\section*{Diffusiophoretic velocity of a nanoparticle in a binary gas: margin comments}

A small sphere sits in a gas mixture whose species drift with mean velocities $\mathbf u_i$. Let $x_i$ be the mole fractions, $m_i$ the molecular masses and $s_i$ the fractions of molecules that the surface reflects diffusely. With the weights $w_i=\sqrt{m_i}\,(1+\pi s_i/8)$ the force-free sphere moves at
\begin{equation}
\mathbf v=\frac{\sum_i x_i w_i\mathbf u_i}{\sum_i x_i w_i},
\label{eq:general}
\end{equation}
and in a binary gas with equimolar counterdiffusion, with diffusion coefficient $D$,
\begin{equation}
\mathbf v=-D\,\nabla x_1\,\frac{w_1-w_2}{x_1w_1+x_2w_2}.
\label{eq:binary}
\end{equation}
The comments below derive both lines. Each is keyed to the phrase that it justifies.

\paragraph{1. ``Under the stated premises.''}
The derivation uses the following.
\begin{itemize}
\item[(a)] The sphere has radius $a$, much smaller than the mean free paths. Arriving molecules therefore carry the velocity distribution of the undisturbed gas. The sphere does not rotate, and its mass $M$ is much larger than every $m_i$.
\item[(b)] Near the sphere, species $i$ has a shifted Maxwellian distribution with number density $n_i$, temperature $T$ and mean velocity $\mathbf u_i$.
\item[(c)] The relative velocity $\mathbf U_i=\mathbf u_i-\mathbf v$ is small compared with $\sqrt{2k_BT/m_i}$. Terms of first order in $\mathbf U_i$ and in the composition gradient are kept.
\item[(d)] A fraction $s_i$ of the molecules leaves diffusely, with the flux distribution of a Maxwellian gas at temperature $T$ at rest relative to the surface. The fraction $1-s_i$ is reflected specularly. Neither fraction depends on the speed or angle of arrival, and no molecules are retained.
\item[(e)] Temperature and total pressure are uniform, so $n=\sum_i n_i=p/k_BT$ is uniform too. No force other than that of the gas acts on the sphere.
\end{itemize}

\paragraph{2. ``Each molecule delivers its momentum.''}
Work in the frame of the sphere, where a molecule of species $i$ arrives with velocity $\mathbf c$, speed $c$ and direction $\hat{\mathbf c}=\mathbf c/c$. The sphere presents the area $\pi a^2$ to every direction, so molecules in the velocity element $d^3c$ strike it at the rate $\pi a^2\,c\,f_i\,d^3c$. A molecule that leaves with velocity $\mathbf c'$ gives the sphere the impulse $m_i(\mathbf c-\mathbf c')$. What remains is the mean of $\mathbf c'$ over the points of impact.

Let $\theta$ be the angle between the outward normal $\mathbf n$ at the point of impact and $-\hat{\mathbf c}$. The impact parameter is $a\sin\theta$. Uniform illumination of the disc $\pi a^2$ therefore gives $\theta$ the probability density $2\sin\theta\cos\theta=\sin2\theta$ on $0\le\theta\le\pi/2$.

\paragraph{3. ``Specular recoil averages to zero.''}
A specular reflection turns the velocity through the angle $\pi-2\theta$, so the component of $\mathbf c'$ along $\hat{\mathbf c}$ is $-c\cos2\theta$. Its mean is
\begin{equation}
-c\int_0^{\pi/2}\cos2\theta\,\sin2\theta\,d\theta=0 .
\end{equation}
The transverse components cancel on averaging over the azimuth. Specularly reflected molecules thus deliver the mean impulse $m_i\mathbf c$.

\paragraph{4. ``Diffuse recoil adds a push along the beam.''}
A diffusely emitted molecule has no mean tangential velocity. Its mean normal speed is weighted by the flux:
\begin{equation}
c_{e,i}=\frac{\int_0^\infty y^2e^{-m_iy^2/2k_BT}\,dy}{\int_0^\infty y\,e^{-m_iy^2/2k_BT}\,dy}
=\sqrt{\frac{\pi k_BT}{2m_i}} .
\label{eq:ce}
\end{equation}
The mean normal at the points of impact is
\begin{equation}
\langle\mathbf n\rangle=-\hat{\mathbf c}\int_0^{\pi/2}2\sin\theta\cos^2\theta\,d\theta=-\tfrac23\,\hat{\mathbf c}.
\end{equation}
Hence $\langle\mathbf c'\rangle=-\tfrac23c_{e,i}\hat{\mathbf c}$. The minus sign in the impulse $m_i(\mathbf c-\mathbf c')$ turns this into a push along $+\hat{\mathbf c}$. Combining both kinds of reflection, the mean impulse per hit is
\begin{equation}
m_i\mathbf c+\tfrac23\,s_i\,m_i\,c_{e,i}\,\hat{\mathbf c}.
\label{eq:impulse}
\end{equation}

\paragraph{5. ``The force is linear in the relative velocity.''}
Multiply \eqref{eq:impulse} by the hit rate and integrate:
\begin{equation}
\mathbf F_i=\pi a^2\left[m_i\int c\,\mathbf c\,f_i\,d^3c+\tfrac23s_im_ic_{e,i}\int\mathbf c\,f_i\,d^3c\right].
\label{eq:two}
\end{equation}
The second integral is $n_i\mathbf U_i$ by the definition of the mean velocity. For the first, expand the shifted Maxwellian to first order,
\begin{equation}
f_i=f_i^{0}\left(1+\frac{m_i\,\mathbf c\cdot\mathbf U_i}{k_BT}\right),\qquad
f_i^{0}=n_i\left(\frac{m_i}{2\pi k_BT}\right)^{3/2}e^{-m_ic^2/2k_BT}.
\end{equation}
The leading term gives zero because its integrand is odd in $\mathbf c$. In the next term the average of $\mathbf c\,(\mathbf c\cdot\mathbf U_i)$ over directions is $c^2\mathbf U_i/3$, so
\begin{equation}
m_i\int c\,\mathbf c\,f_i\,d^3c=\frac{m_i^2n_i}{3k_BT}\langle c^3\rangle_0\,\mathbf U_i,
\qquad
\langle c^3\rangle_0=\frac{4}{\sqrt\pi}\left(\frac{2k_BT}{m_i}\right)^{3/2}.
\end{equation}
Here $\langle\cdot\rangle_0$ is the average over $f_i^0/n_i$. The product simplifies to $\tfrac83n_i\sqrt{2m_ik_BT/\pi}\;\mathbf U_i$.

\paragraph{6. ``The factor $1+\pi s_i/8$.''}
By \eqref{eq:ce}, $m_ic_{e,i}=\sqrt{\pi m_ik_BT/2}$. The diffuse term in \eqref{eq:two}, divided by the term without $s_i$, is therefore
\begin{equation}
\frac{\tfrac23s_i\sqrt{\pi m_ik_BT/2}}{\tfrac83\sqrt{2m_ik_BT/\pi}}=\frac{s_i}{4}\cdot\frac{\pi}{2}=\frac{\pi s_i}{8}.
\end{equation}
The force of species $i$ becomes
\begin{equation}
\mathbf F_i=\tfrac83a^2n_i\sqrt{2\pi m_ik_BT}\left(1+\frac{\pi s_i}{8}\right)(\mathbf u_i-\mathbf v).
\label{eq:drag}
\end{equation}

\paragraph{7. ``The density gradient itself exerts no net force.''}
The density $n_i$ differs slightly between the two sides of the sphere, which is a first-order effect and has to be examined. At zero drift the arriving molecules exert the normal pressure $n_ik_BT/2$. Specular recoil adds the same amount. Diffuse recoil adds the flux times the mean normal momentum,
\begin{equation}
n_i\sqrt{\frac{k_BT}{2\pi m_i}}\;\sqrt{\frac{\pi m_ik_BT}{2}}=\frac{n_ik_BT}{2},
\end{equation}
again the same amount. The local pressure is thus $n_ik_BT$ for any $s_i$. With $n_i(\mathbf r)=n_i(0)+\mathbf r\cdot\nabla n_i$ on the surface, the resulting force is
\begin{equation}
-k_BT\oint(\mathbf r\cdot\nabla n_i)\,\mathbf n\,dA=-\frac{4\pi}{3}a^3k_BT\,\nabla n_i .
\end{equation}
Summed over the species it is proportional to $\nabla n$, which vanishes by premise (e). Products of a density gradient and a drift are of second order and are dropped by premise (c).

\paragraph{8. ``Force balance gives a weighted mean.''}
Write $n_i=nx_i$ and collect the factors common to all species:
\begin{equation}
\mathbf F_i=K\,x_iw_i(\mathbf u_i-\mathbf v),\qquad K=\tfrac83a^2n\sqrt{2\pi k_BT}.
\end{equation}
Setting $\sum_i\mathbf F_i=0$ gives $\sum_ix_iw_i\mathbf u_i=\mathbf v\sum_ix_iw_i$, which is \eqref{eq:general}. The radius, the total density and the common factor $\sqrt{k_BT}$ cancel. The weight contains $\sqrt{m_i}$ because the momentum per molecule grows as $m_i$ while the thermal speed, which sets the rate of hits, falls as $m_i^{-1/2}$.

\paragraph{9. ``The sphere moves at this velocity.''}
Let $\mathbf v_\infty$ denote the right-hand side of \eqref{eq:general}, and let $W=\sum_ix_iw_i$. Random molecular impacts add a force of zero mean. Since the systematic force is linear in the velocity, the mean velocity obeys
\begin{equation}
M\frac{d\mathbf v}{dt}=KW(\mathbf v_\infty-\mathbf v),\qquad \tau=\frac{M}{KW}.
\end{equation}
For constant $\mathbf v_\infty$ and $W$ the difference $\mathbf v-\mathbf v_\infty$ decays as $e^{-t/\tau}$. For a slowly changing environment, substitution gives $\mathbf v=\mathbf v_\infty-\tau\,d\mathbf v_\infty/dt$ to first order in $\tau$. The velocity in \eqref{eq:general} is therefore the mean drift velocity when the gas changes little during $\tau$.

\paragraph{10. ``One diffusion coefficient serves both species.''}
Define the mole-average velocity $\mathbf u^*=x_1\mathbf u_1+x_2\mathbf u_2$. Fick's law, for uniform temperature and pressure and no external forces on the gas, reads
\begin{equation}
x_1(\mathbf u_1-\mathbf u^*)=-D\,\nabla x_1 .
\end{equation}
The definition of $\mathbf u^*$ makes the two relative fluxes add to zero, so
\begin{equation}
x_2(\mathbf u_2-\mathbf u^*)=+D\,\nabla x_1=-D\,\nabla x_2 .
\end{equation}
Inserting both fluxes in \eqref{eq:general} yields
\begin{equation}
\mathbf v=\mathbf u^*-D\,\nabla x_1\,\frac{w_1-w_2}{x_1w_1+x_2w_2}.
\label{eq:flow}
\end{equation}
Equimolar counterdiffusion means $\mathbf u^*=0$, and \eqref{eq:binary} follows.

\paragraph{11. ``Equimolar'' in a purged line.}
Conservation of molecules reads $\partial n/\partial t+\nabla\cdot(n\mathbf u^*)=0$. With $n$ uniform and constant in time, $\nabla\cdot\mathbf u^*=0$. In a planar front with flow along $z$, this makes $u_z^*$ independent of $z$. A closed end sets it to zero. A steady purge sets it to a constant, and in the frame moving with that constant velocity the counterdiffusion is equimolar. The purge velocity is then added back as in \eqref{eq:flow}.

\paragraph{12. ``Relative to the gas'' needs a reference velocity.}
The mass-average velocity is $\mathbf u^m=(x_1m_1\mathbf u_1+x_2m_2\mathbf u_2)/\bar m$, with $\bar m=x_1m_1+x_2m_2$. The same two fluxes give $\mathbf u^m-\mathbf u^*=-D\nabla x_1(m_1-m_2)/\bar m$. Subtracting this from \eqref{eq:flow} and using $x_1+x_2=1$,
\begin{equation}
\mathbf v-\mathbf u^m=-D\,\nabla x_1\,\frac{w_1m_2-w_2m_1}{W\,\bar m}.
\end{equation}
For $s_1=s_2=s$ the numerator equals $(1+\pi s/8)\sqrt{m_1m_2}\,(\sqrt{m_2}-\sqrt{m_1})$. If $m_1>m_2$ it is negative, whereas $w_1-w_2$ is positive. The sphere then drifts down the gradient of the heavy gas relative to the mole-average velocity, and up that gradient relative to the mass-average velocity.

\paragraph{13. ``Pushed along by the heavier gas.''}
Relative to $\mathbf u^*$, the direction depends on the sign of $w_1-w_2$, not on the masses alone. Since $0\le s_i\le1$, the factor $1+\pi s_i/8$ lies between $1$ and $1+\pi/8$. For $m_1>m_2$ the sign is positive whatever the reflection fractions if
\begin{equation}
\frac{m_1}{m_2}>\left(1+\frac{\pi}{8}\right)^2 .
\label{eq:sign}
\end{equation}
Below this ratio, a sufficiently specular surface for species 1 and diffuse surface for species 2 reverses the drift. For $s_1=s_2$ the reflection factor cancels from \eqref{eq:binary}, leaving $w_i\propto\sqrt{m_i}$.

\paragraph{14. ``A gradient of the mean weight.''}
With $s_1$ and $s_2$ uniform, $\nabla W=(w_1-w_2)\nabla x_1$. Equation \eqref{eq:flow} can therefore be written
\begin{equation}
\mathbf v-\mathbf u^*=-D\,\nabla\ln W .
\end{equation}
The sphere drifts toward smaller mean weight. This form also shows that exchanging the labels 1 and 2 leaves the velocity unchanged.

\paragraph{15. Numerical illustration: an alumina particle at an argon--nitrogen purge front.}
Take a sphere of diameter 30 nm at 300 K and 1000 Pa. Argon is species 1, with $m_1=$ 39.95 amu, and nitrogen is species 2, with $m_2=$ 28.01 amu. The $z$ axis points from the argon side to the nitrogen side. At the midplane $x_1=$ 0.5 and $\partial x_1/\partial z=-1/L$ with $L=$ 20 mm. The model assumes $D=$ 20 cm$^2$/s, $s_1=$ 0.8, $s_2=$ 0.9, a particle density of 4 g/cm$^3$ and a hard-sphere collision cross-section $\sigma=$ 0.4 nm$^2$ for every pair of molecules.

First check the premises. The hard-sphere mean free path of species $i$ is $\lambda_i=\left[\sigma n\sum_jx_j\sqrt{1+m_i/m_j}\right]^{-1}$. The shorter one, that of argon, is 6.97 $\mu$m, or 465 particle radii. The argon drift velocity in the mole-average frame is $D/(Lx_1)=$ 0.200 m/s, compared with $\sqrt{2k_BT/m_1}=$ 353 m/s. The relaxation time is $\tau=$ 0.00768 ms, while the diffusion time of the front is $L^2/D=$ 200 ms. The model thus satisfies the conditions of small radius, small drift and slow change.

The ratio of the weights is $w_1/w_2=$ 1.16, and $(w_1-w_2)/W=$ 0.148. Equation \eqref{eq:binary} gives
\begin{equation}
v_z=\frac{D}{L}\,\frac{w_1-w_2}{x_1w_1+x_2w_2},
\end{equation}
that is, $v_z=$ 14.8 mm/s toward the nitrogen side, relative to the mole-average flow. Equal reflection fractions would give 17.7 mm/s. The mass ratio 1.43 lies below the bound $(1+\pi/8)^2=$ 1.94 of \eqref{eq:sign}, so the direction found here rests on the assumed reflection fractions as well as on the masses. In the laboratory frame the purge velocity is added to $v_z$.

Fully diffuse, partly diffuse ($s_1=$ 0.8) and fully specular reflection of argon are compared in the plot of $v_z$ against the diffuse fraction $s_2$ of nitrogen, with $x_1=$ 0.5, $D=$ 20 cm$^2$/s and $L=$ 20 mm held fixed. In each case the velocity falls as $s_2$ rises, but only for fully specular reflection of argon does it change sign, at $s_2=$ 0.49. Beyond that point the sphere drifts toward the argon side, although argon is the heavier gas.

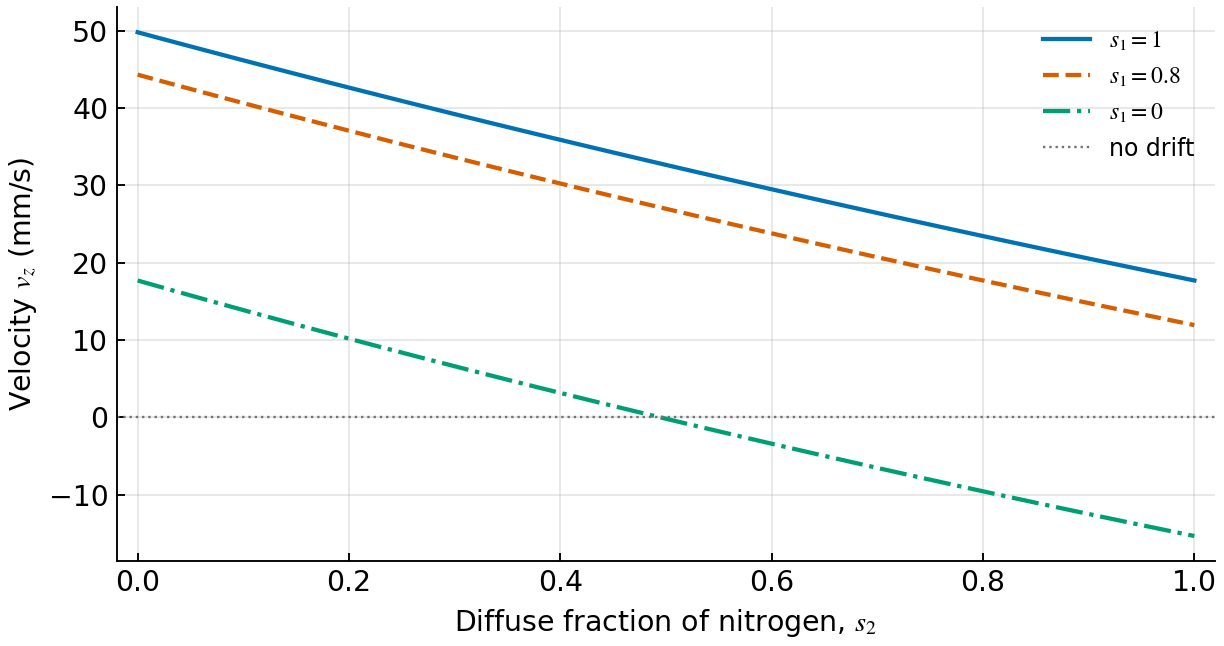

